Polar orthorhombic HfO₂ (space group $Pca2_1$) has a screw operation: a half turn about $z$ combined with a rise of half a cell. Itzel and Farhad are following one atom through it, in a model cell with rounded edges and an atom position chosen for illustration. The drawing and the distances beside it are pure geometry.

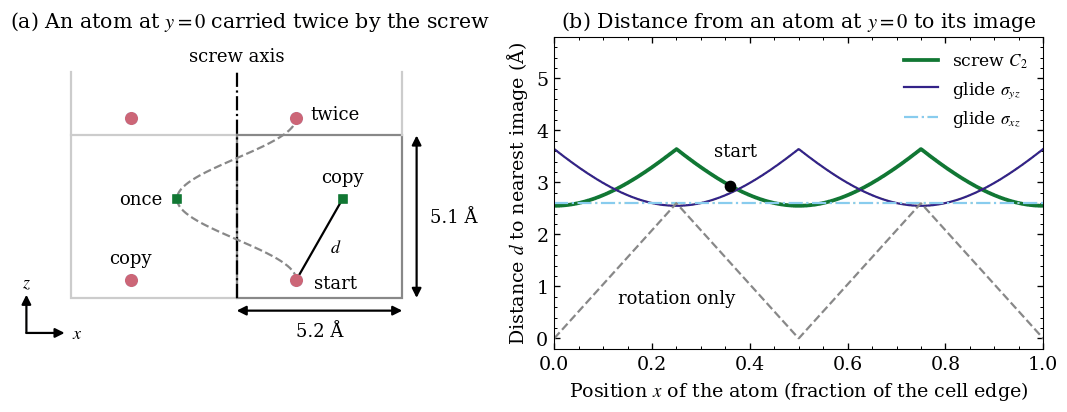

**Itzel:** The atom begins at "start", swings round the axis and arrives at "once". So if I slide "start" to the right, away from the axis, it gets farther from its image.

**Farhad:** I read the figure the other way. Slide it right from there and the nearest image comes closer.

**Itzel:** But the half turn doubles the distance from the axis. At $x=0.36$ that makes $2\times0.36\times5.2\approx3.74$ Å across, plus 2.55 Å up. The separation is $\sqrt{3.74^2+2.55^2}\approx4.5$ Å, and it can only grow.

**Farhad:** That's right for "start" and "once". Now find 4.5 Å on the green curve in (b).

**Itzel:** The curve never gets that high. And the black dot is well below it.

**Farhad:** Because the dot measures the black line marked $d$ in (a), which ends on the green "copy", one cell to the right of "once". Push "start" to the right and watch that copy.

**Itzel:** "Once" moves left, so its copy moves left too. They approach each other. All right, the distance shrinks, until one stands directly above the other in the middle of the cell.

**Farhad:** And what would you call a vertical line where an atom's image sits straight above it, half a cell up?

**Itzel:** A screw axis. There's a second one at $x=0.5$, which nobody drew! The midpoint of $d$ already lies on it. And the green curve has the same minimum there as at $x=0$, so the two axes are equally good.

**Farhad:** Then send the atom on a trip using both. First the undrawn axis, then the drawn one.

**Itzel:** The undrawn axis takes "start" to the copy at the upper end of $d$. The drawn axis throws that across to the left and up another half cell. It lands on a dot that's already in the picture, with the same colour as "start".

**Farhad:** While using the drawn axis twice takes it to "twice". Different destinations, same colour.

**Itzel:** So the colour is what counts. Dots of one colour differ by whole cells. In a zone-centre vibration every cell moves alike, so those atoms all have the same displacement. For such a vibration, either trip amounts to doing nothing.

**Farhad:** Which means that a single screw step can only multiply a suitably chosen mode by $+1$ or $-1$. How many of each? There are 12 atoms in the primitive cell, so 36 modes.

**Itzel:** I'd need the trace of the screw's $36\times36$ matrix, which is the number of $+1$ modes minus the number of $-1$ modes. An atom contributes to it only if the screw returns it to its own site, or to the same site in another cell. In (b), that would be a distance of zero.

**Farhad:** Compare the grey dashed curve with the green one at $x=0.5$.

**Itzel:** The grey one, rotation without the rise, touches zero. An atom on the axis would stay put and enter the trace. The green one stops at half the cell height. Even the best-placed atom is lifted off its site.

**Farhad:** The plot is for $y=0$. Would another $y$ help?

**Itzel:** No, the half-cell rise is still there, and no whole number of cells cancels it. So the trace is zero wherever the atoms sit, and the modes must split evenly: 18 keep their sign and 18 reverse it.

**Farhad:** Now take out the three uniform translations of the crystal.

**Itzel:** Moving everything along $z$ survives the half turn. Moving along $x$ or $y$ reverses. That removes one from the first group and two from the second, leaving 17 optical modes that keep their sign and 16 that reverse it. And I never needed to know where the hafnium is.